# Exchange narrowing of diagonal disorder

An excitation that is shared coherently among several molecules responds to a weighted average of their individual energy offsets. When the offsets are independent, identically distributed with a finite variance, and small compared with the spacing of the distinct energy levels of the coupled molecules, this average scatters less than a single offset does, and the main absorption line of the coupled molecules is narrower than the line of the uncoupled ones. The effect is called exchange narrowing. Its size depends on the wavefunction, on whether the level is degenerate, and on the statistics of the offsets.

## 1. Model and conventions

The derivation rests on five premises.

1. **Sites.** An aggregate consists of $N$ molecules, called sites, each with a ground state and one excited state. One excitation is present. In the state $|n\rangle$, site $n$ is excited and the others are not, and these states are orthonormal. An eigenstate $\sum_n c_n|n\rangle$ of the aggregate is called an exciton. Its energy is measured from the ground state of the aggregate.
2. **Coupling.** A real matrix element $J\neq0$, the same on every bond, exchanges the excitation between nearest neighbours. In a ring, with $N\ge3$, site $N$ is bonded to site 1. In an open chain that bond is absent.
3. **Static diagonal disorder.** Site $n$ has the excitation energy $\varepsilon+\delta_n$. The offset $\delta_n$ is constant in time and varies at random from one aggregate to the next. The model contains no vibrations and no lifetime broadening. Each aggregate therefore absorbs at sharp energies, and a line of the ensemble is the distribution of such an energy.
4. **Statistics.** The offsets are independent and identically distributed, with mean zero and variance $\sigma^2$. Section 7 replaces the independence, and Section 8 the finite variance.
5. **Weak disorder.** Energies are calculated to first order in the offsets, which means the limit $\sigma/|J|\to0$ at fixed $N$. Section 9 derives the small parameter for the ring.

The Hamiltonian is the tight-binding matrix $H=H_0+V$, with

$$
H_0=\varepsilon\sum_n|n\rangle\langle n|+J\sum_{\text{bonds}}\big(|n\rangle\langle n+1|+|n+1\rangle\langle n|\big),\qquad V=\sum_n\delta_n|n\rangle\langle n| . \tag{1}
$$

The disorder is called diagonal because $V$ is diagonal in the site basis. An overbar denotes the ensemble average. The **width** $W$ of a line is its standard deviation, so uncoupled molecules have $W=\sigma$.

One summation rule serves throughout. For integers $m$ and $L\ge1$,

$$
\sum_{n=1}^{L}e^{2\pi i mn/L}=\begin{cases}L&\text{if }m\text{ is a multiple of }L,\\[2pt]0&\text{otherwise.}\end{cases} \tag{2}
$$

In the first case every term is 1. In the second, the sum is a geometric series with ratio $\lambda=e^{2\pi im/L}\neq1$. Its value $\lambda(1-\lambda^L)/(1-\lambda)$ vanishes because $\lambda^L=1$.

## 2. The width of a nondegenerate level

Let $H_0|k\rangle=E_k|k\rangle$, with normalised amplitudes $c_{nk}=\langle n|k\rangle$. Write the perturbed state as $|\psi_0\rangle+|\psi_1\rangle+\dots$ and its energy as $E_k+\Delta+\dots$. Here $|\psi_0\rangle$ is an eigenstate of $H_0$ with energy $E_k$, while $|\psi_1\rangle$ and $\Delta$ are of first order in the offsets. Collecting the first-order terms of the Schrödinger equation gives

$$
(H_0-E_k)|\psi_1\rangle=(\Delta-V)|\psi_0\rangle . \tag{3}
$$

Suppose that the level is nondegenerate, so that $|\psi_0\rangle=|k\rangle$. Multiply Eq. (3) from the left by $\langle k|$. The left side vanishes because $\langle k|H_0=E_k\langle k|$, and what remains is

$$
\Delta=\langle k|V|k\rangle=\sum_n w_n\delta_n,\qquad w_n=|c_{nk}|^2,\qquad\sum_n w_n=1 . \tag{4}
$$

The shift is an average of the offsets, each weighted by the probability of finding the excitation on its site. Its ensemble mean is zero, so its variance is

$$
W_k^2=\overline{\Delta^2}=\sum_{n,m}w_nw_m\,\overline{\delta_n\delta_m}.
$$

For independent offsets, $\overline{\delta_n\delta_m}$ equals $\sigma^2$ when $n=m$ and zero otherwise. The double sum collapses to a single one:

$$
\boxed{W_k=\sigma\sqrt{\sum_n|c_{nk}|^4}=\frac{\sigma}{\sqrt{P_k}}},\qquad P_k=\frac{1}{\sum_n w_n^2}. \tag{5}
$$

The participation number $P_k$ counts the sites that share the excitation: a state spread evenly over $p$ sites has $w_n=1/p$ on each of them and $P_k=p$.

Two bounds follow. Since $0\le w_n\le1$, we have $\sum_n w_n^2\le\sum_n w_n=1$. Since $\sum_n(w_n-1/N)^2=\sum_n w_n^2-1/N$ cannot be negative, we also have $\sum_n w_n^2\ge1/N$. Hence

$$
\frac{\sigma}{\sqrt N}\le W_k\le\sigma ,
$$

and the lower bound is reached when all sites carry equal weight.

Equation (5) requires no particular shape of the offset distribution. If the offsets are Gaussian, $\Delta$ is a sum of independent Gaussian variables and is itself Gaussian. The full width at half maximum is then $2\sqrt{2\ln2}\,W_k$.

## 3. Bloch states of a ring

In the site basis, the eigenvalue equation of $H_0$ reads

$$
J(c_{n-1}+c_{n+1})=(E-\varepsilon)\,c_n . \tag{6}
$$

Inserting $c_n\propto e^{i\theta n}$ gives $E=\varepsilon+2J\cos\theta$. The ring condition $c_{n+N}=c_n$ makes $N\theta$ a multiple of $2\pi$. The normalised solutions are the Bloch states

$$
c_{nk}=\frac{e^{i\theta_kn}}{\sqrt N},\qquad E_k=\varepsilon+2J\cos\theta_k,\qquad\theta_k=\frac{2\pi k}{N}, \tag{7}
$$

where the integer $k$ is counted modulo $N$. Equation (2) shows that they are orthogonal.

Two of these states have the same energy when their labels are $k$ and $-k$. The nondegenerate levels are those for which both labels denote the same state: $k=0$ and, for even $N$, $k=N/2$. For them Eq. (5) applies with $w_n=1/N$, so that $\sum_n w_n^2=1/N$ and

$$
W_0=\frac{\sigma}{\sqrt N}. \tag{8}
$$

These levels reach the lower bound of Section 2. The remaining levels form degenerate pairs, which are treated in Section 5.

## 4. Standing waves of an open chain

For an open chain, Eq. (6) holds at the end sites too if we set $c_0=c_{N+1}=0$. Put $L=N+1$. The combination $\sin\theta n$ of the waves $e^{\pm i\theta n}$ vanishes at $n=0$, and it vanishes at $n=L$ when $\theta=\pi k/L$. Thus

$$
c_{nk}=\sqrt{\frac2L}\,\sin\frac{\pi kn}{L},\qquad E_k=\varepsilon+2J\cos\frac{\pi k}{L},\qquad k=1,\dots,N .
$$

The prefactor follows from $\sin^2y=(1-\cos2y)/2$ and Eq. (2). The cosine decreases strictly between $0$ and $\pi$, so all $N$ levels are nondegenerate and Eq. (5) applies to each.

To sum the fourth powers, use

$$
\sin^4y=\frac38-\frac12\cos2y+\frac18\cos4y .
$$

The sum may be extended to $n=L$, because the sine vanishes there:

$$
\sum_{n=1}^N|c_{nk}|^4=\frac{4}{L^2}\left[\frac{3L}{8}-\frac12\sum_{n=1}^L\cos\frac{2\pi kn}{L}+\frac18\sum_{n=1}^L\cos\frac{4\pi kn}{L}\right].
$$

By Eq. (2), the first cosine sum is zero, since $0<k<L$. The second is zero unless $2k=L$, in which case it equals $L$. The result is

$$
W_k^{\text{chain}}=\sigma\sqrt{\frac{3}{2(N+1)}}\qquad\text{for }k\neq\frac{N+1}{2}. \tag{9}
$$

This covers $k=1$ in every chain with $N\ge2$. The band-centre state $k=(N+1)/2$ of a chain with odd $N$ has the width $\sigma\sqrt{2/(N+1)}$, which returns $\sigma$ for a single molecule.

Equation (9) corresponds to $P_k=2(N+1)/3$. For $N>2$ this is less than $N$: a standing wave weights the sites unevenly and averages the offsets less effectively than the uniform state of a ring.

## 5. Degenerate pairs of a ring

### Width

For a degenerate pair, the zeroth-order state is a combination $|\psi_0\rangle=a|k\rangle+b|-k\rangle$ whose coefficients are set by the disorder. Multiply Eq. (3) by $\langle k|$ and by $\langle-k|$ in turn. The left side vanishes both times, leaving

$$
\begin{pmatrix}u&z^*\\ z&u\end{pmatrix}\begin{pmatrix}a\\ b\end{pmatrix}=\Delta\begin{pmatrix}a\\ b\end{pmatrix},\qquad u=\frac1N\sum_n\delta_n,\qquad z=\frac1N\sum_n\delta_ne^{2i\theta_kn}.
$$

Here $u=\langle k|V|k\rangle$ is the mean offset of the ring, and $z=\langle-k|V|k\rangle$ scatters the exciton from one direction of travel into the other. The determinant condition $(u-\Delta)^2=|z|^2$ gives

$$
\Delta_\pm=u\pm|z| . \tag{10}
$$

Disorder thus moves the centre of the pair by $u$ and splits the pair by $2|z|$. Both effects are of first order. For independent offsets, the terms with $n\ne m$ average to zero in each square, and

$$
\overline{u^2}=\frac{\sigma^2}{N},\qquad\overline{|z|^2}=\frac1{N^2}\sum_{n,m}\overline{\delta_n\delta_m}\,e^{2i\theta_k(n-m)}=\frac{\sigma^2}{N}.
$$

Now form one line from both levels with equal weights, a choice that Section 6 justifies for absorption. Its mean shift is $\overline u=0$. Since $(\Delta_+^2+\Delta_-^2)/2=u^2+|z|^2$, its width is

$$
\boxed{W_{\text{pair}}=\sigma\sqrt{\frac2N}} . \tag{11}
$$

The centre of the pair scatters by $\sigma/\sqrt N$, and the splitting contributes an equal amount of variance.

### Splitting and line shape

Take Gaussian offsets, let $4k$ not be a multiple of $N$, and put $s=\sigma/\sqrt N$. The variables $u$, $\operatorname{Re}z$ and $\operatorname{Im}z$ are linear in the offsets and hence jointly Gaussian. Their covariances are proportional to the sums over $n$ of $\cos2\theta_kn$, $\sin2\theta_kn$ and $\sin4\theta_kn$, which vanish by Eq. (2). The three variables are therefore independent.

The same rule gives $\sum_n\cos^22\theta_kn=\sum_n\sin^22\theta_kn=N/2$, so each part of $z$ has the variance $s^2/2$. In polar coordinates, $r=|z|$ then has the density $(2r/s^2)e^{-r^2/s^2}$, and the mean splitting is

$$
\overline{2|z|}=\int_0^\infty\frac{4r^2}{s^2}e^{-r^2/s^2}\,dr=\sigma\sqrt{\frac\pi N}. \tag{12}
$$

The variable $y=\pm r/s$, with either sign equally likely, has the density $|y|e^{-y^2}$. The scaled shift $x=\Delta/s$ is the sum of $y$ and the unit Gaussian variable $u/s$, so its density is the convolution

$$
f(x)=\frac1{\sqrt{2\pi}}\int_{-\infty}^{\infty}|y|\,e^{-y^2-(x-y)^2/2}\,dy .
$$

Completing the square turns the exponent into $-\tfrac32(y-x/3)^2-x^2/3$. Splitting the integral at $y=0$ gives

$$
\int_{-\infty}^{\infty}|y|\,e^{-\frac32(y-x/3)^2}dy=\frac23e^{-x^2/6}+\frac x3\sqrt{\frac{2\pi}{3}}\operatorname{erf}\frac{x}{\sqrt6},
$$

and therefore

$$
f(x)=\frac{2}{3\sqrt{2\pi}}\,e^{-x^2/2}+\frac{x}{3\sqrt3}\,e^{-x^2/3}\operatorname{erf}\frac{x}{\sqrt6}. \tag{13}
$$

The second and fourth moments of $y$ are 1 and 2, and those of $u/s$ are 1 and 3. The variance of $x$ is thus 2, in agreement with Eq. (11), and its fourth moment is $3+6+2=11$. A Gaussian of variance 2 has the fourth moment 12, so the line of a pair is not Gaussian even though the offsets are.

## 6. Which ring levels absorb

Give each site a transition dipole $\boldsymbol\mu_n$ of magnitude $\mu$. In the electric-dipole approximation, an exciton has the transition dipole $\mathbf M=\sum_nc_n\boldsymbol\mu_n$. For randomly oriented rings we take $|\mathbf M|^2$ as the strength of the transition, and the spectrum as the strength per unit energy.

If all dipoles point along the ring axis, Eq. (2) gives $\mathbf M_k=0$ for every $k\ne0$. The level $k=0$ carries the whole strength $N\mu^2$, and the line has the width of Eq. (8).

If the dipoles are tangent to the ring, then $\boldsymbol\mu_n=\mu(-\sin\phi_n,\cos\phi_n)$ in the ring plane, with $\phi_n=2\pi n/N$. Writing the sine and cosine as exponentials and applying Eq. (2) leaves two nonzero dipoles:

$$
\mathbf M_{\pm1}=\frac{\mu\sqrt N}{2}\,(\mp i,\;1).
$$

The pair $k=\pm1$ is called bright and the other levels dark. The two vectors are orthogonal, $\mathbf M_1^*\cdot\mathbf M_{-1}=0$, so any normalised state $|\psi\rangle$ has the strength

$$
|\mathbf M|^2=\frac{N\mu^2}{2}\Big(|\langle k{=}1|\psi\rangle|^2+|\langle k{=}{-1}|\psi\rangle|^2\Big). \tag{14}
$$

Each of the two split states of Eq. (10) lies within the bright pair at zeroth order, and so has the strength $N\mu^2/2$. This justifies the equal weights in Section 5. A ring with tangential dipoles has the line width of Eq. (11).

## 7. Correlated disorder

Let each offset contain a part common to the whole aggregate and a local part:

$$
\delta_n=\sqrt\rho\;g+\sqrt{1-\rho}\;\xi_n,\qquad0\le\rho\le1 .
$$

The variables $g$ and $\xi_n$ are independent, each with mean zero and variance $\sigma^2$. Every site still has the variance $\sigma^2$, and any two sites have the correlation coefficient $\rho$.

The common part adds a multiple of the identity matrix to $H$. It shifts every level by $\sqrt\rho\,g$ and leaves the eigenstates unchanged. The local part is independent disorder of variance $(1-\rho)\sigma^2$, to which the earlier results apply. The variances of the two independent contributions add:

$$
W^2=\sigma^2\left[\rho+\frac{1-\rho}{P}\right]. \tag{15}
$$

Here $P=P_k$ for a nondegenerate level, and $P=N/2$ for the line of a degenerate pair. The width cannot fall below $\sigma\sqrt\rho$. For fully correlated disorder, $\rho=1$, it equals $\sigma$ and there is **no narrowing**. This last statement holds at any disorder strength, because $V$ is then a multiple of the identity.

## 8. Heavy-tailed disorder

Let the offsets be independent again, now with a symmetric Lévy-stable distribution. This is defined by its characteristic function, the Fourier transform of its probability density:

$$
\overline{e^{it\delta_n}}=e^{-|\gamma t|^\alpha},\qquad0<\alpha\le2 .
$$

The index $\alpha=2$ gives a Gaussian with $\sigma^2=2\gamma^2$, and $\alpha=1$ gives a Lorentzian with half width at half maximum $\gamma$. For $\alpha<2$ the characteristic function has no second derivative at $t=0$, so the variance is infinite. The scale $\gamma$ then serves as the width, and weak disorder means $\gamma/|J|\to0$ at fixed $N$.

The offsets of any one aggregate are finite, so Eq. (4) still gives the shift of a nondegenerate level in this limit. By independence, its characteristic function factorises:

$$
\overline{e^{it\Delta}}=\prod_n\overline{e^{itw_n\delta_n}}=\exp\Big(-|\gamma t|^\alpha\sum_nw_n^\alpha\Big).
$$

This is a stable distribution of the same index, with the scale

$$
\gamma_k=\gamma\Big(\sum_n|c_{nk}|^{2\alpha}\Big)^{1/\alpha}. \tag{16}
$$

Because the shape is unchanged, the full width at half maximum changes by the same factor $\gamma_k/\gamma$. For a nondegenerate Bloch state the sum is $N\cdot N^{-\alpha}$, and

$$
\boxed{\gamma_k=\gamma\,N^{1/\alpha-1}} . \tag{17}
$$

The line narrows for $1<\alpha\le2$, and $\alpha=2$ reproduces the factor $1/\sqrt N$. For $\alpha=1$ the sum in Eq. (16) is the normalisation sum, so Lorentzian disorder leaves the width of every nondegenerate level unchanged. For $\alpha<1$, sharing the excitation broadens the line.

## 9. Range of validity

### The small parameter

Return to independent offsets of variance $\sigma^2$ on a ring. Multiplying Eq. (3) by a Bloch state $\langle q|$ with $E_q\neq E_k$ gives the amplitude that the disorder mixes in:

$$
\langle q|\psi_1\rangle=\frac{\langle q|V|\psi_0\rangle}{E_k-E_q}.
$$

The calculation that gave $\overline{|z|^2}$ also gives $\overline{|\langle q|V|k\rangle|^2}=\sigma^2/N$ for any two Bloch states. For a pair, the sum of $|\langle q|V|\psi_0\rangle|^2$ over its two states is the same in every orthonormal basis of the pair, so the Bloch basis may be used. The mean weight mixed in from other levels is then, per state,

$$
\eta=\frac{\sigma^2}{N}\sum_{q\neq\pm k}\frac1{(E_k-E_q)^2}. \tag{18}
$$

Premise 5 requires the states to remain close to their zeroth-order form, that is, $\eta\ll1$. The coupling $J$ is absent from the first-order widths, but it sets the level spacings that keep $\eta$ small.

For the bright pair, the distance to the level $k=0$ is

$$
G=|E_1-E_0|=4|J|\sin^2\frac\pi N\le\frac{4\pi^2|J|}{N^2}. \tag{19}
$$

Keeping this one term of Eq. (18) gives $\eta\ge\sigma^2N^3/(16\pi^4J^2)$. At fixed $\sigma/|J|$, a sufficiently large ring therefore violates premise 5, and the narrowing laws cannot be extrapolated to $N\to\infty$.

### The main line and the whole spectrum

Equation (11) describes the main line of a ring with tangential dipoles. For the whole spectrum, weight each eigenstate of $H$ by Eq. (14) and use the completeness of the eigenstates. The normalised second moment about $E_1$ becomes

$$
\frac12\sum_{k=\pm1}\overline{\langle k|(H-E_1)^2|k\rangle}=\frac12\sum_{k=\pm1}\overline{\langle k|V^2|k\rangle}=\frac1N\sum_n\overline{\delta_n^2}=\sigma^2 ,
$$

where the first step uses $(H-E_1)|k\rangle=V|k\rangle$ for $k=\pm1$.

The second moment of the whole spectrum is thus not reduced. To leading order, each of the $N-2$ dark states acquires on average the fraction $\sigma^2/[N(E_1-E_q)^2]$ of the strength, at a distance $|E_1-E_q|$ from the main line. Each adds $\sigma^2/N$ to the second moment. These weak satellites together carry the fraction $\eta$ of the strength, and they supply the variance $(N-2)\sigma^2/N$ that the main line has lost.

## 10. Illustration: a model porphyrin nanoring

Represent a nanoring of 6 to 12 porphyrin units by one site per unit, with tangential transition dipoles. Assume a coupling $J$ of −100 meV and independent Gaussian offsets with a standard deviation $\sigma$ of 10 meV. These are assumed parameters, and the results below belong to the model. The mean site energy $\varepsilon$ drops out of every entry.

The table lists the width of the dark level $k=0$ from Eq. (8), the width and mean splitting of the bright pair from Eqs. (11) and (12), and the gap from Eq. (19). It also gives $\eta$ for the bright pair from Eq. (18), and the width of the level $k=1$ from Eq. (9) when one bond is cut to make an open chain.

| $N$ | $W_0$ (meV) | $W_{\text{pair}}$ (meV) | Mean splitting (meV) | $G$ (meV) | $\eta$ (%) | $W_1^{\text{chain}}$ (meV) |
|---|---|---|---|---|---|---|
| 6 | 4.08 | 5.77 | 7.24 | 100 | 0.269 | 4.63 |
| 8 | 3.54 | 5 | 6.27 | 58.6 | 0.531 | 4.08 |
| 10 | 3.16 | 4.47 | 5.60 | 38.2 | 0.952 | 3.69 |
| 12 | 2.89 | 4.08 | 5.12 | 26.8 | 1.57 | 3.40 |

The admixed weight grows with ring size and reaches 1.57 % at $N=12$, so the condition $\eta\ll1$ is met for all four rings. The absorption line is that of the bright pair, with the shape of Eq. (13). It is narrower than the line of the uncoupled units by a factor of 1.73 for six units and 2.45 for twelve. Doubling the ring reduces its width by 29.3 %.

Now keep $\sigma$ fixed and assume a correlation coefficient $\rho$ of 0.25 between the units. Equation (15) with $P=N/2$ gives a width of 7.07 meV for six units and 6.12 meV for twelve, above a floor of 5 meV set by the common offset. Doubling the ring then reduces the width by 13.4 %, less than half the reduction obtained with independent offsets.

Every line narrows as units are added, but with correlated offsets the bright pair narrows slowly and stays above the floor $\sigma\sqrt\rho$, while with independent offsets it falls below that value. The figure shows the first-order widths against $N$, drawn as continuous curves, for $\sigma$ = 10 meV and, in the correlated case, $\rho$ = 0.25. Among the three curves for independent offsets, the ring level $k=0$ is the narrowest, the bright pair is the broadest, and the level $k=1$ of the open chain lies between them.

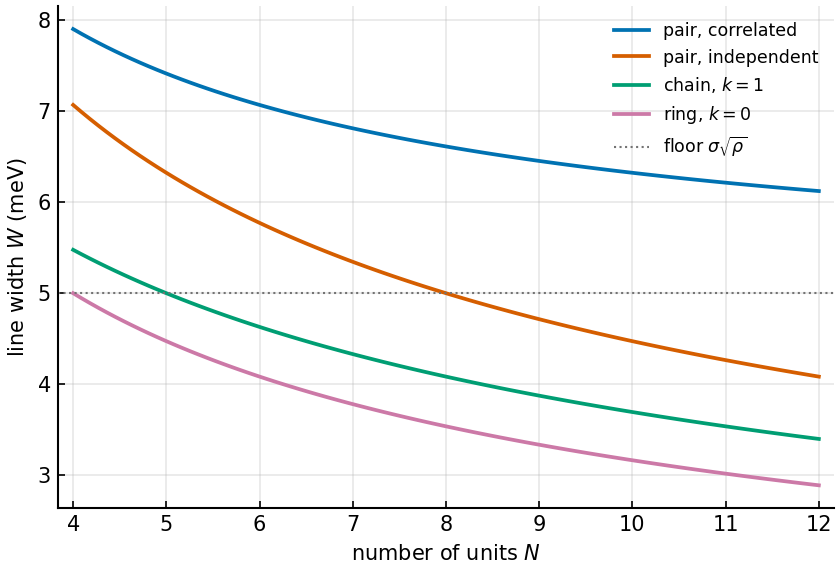

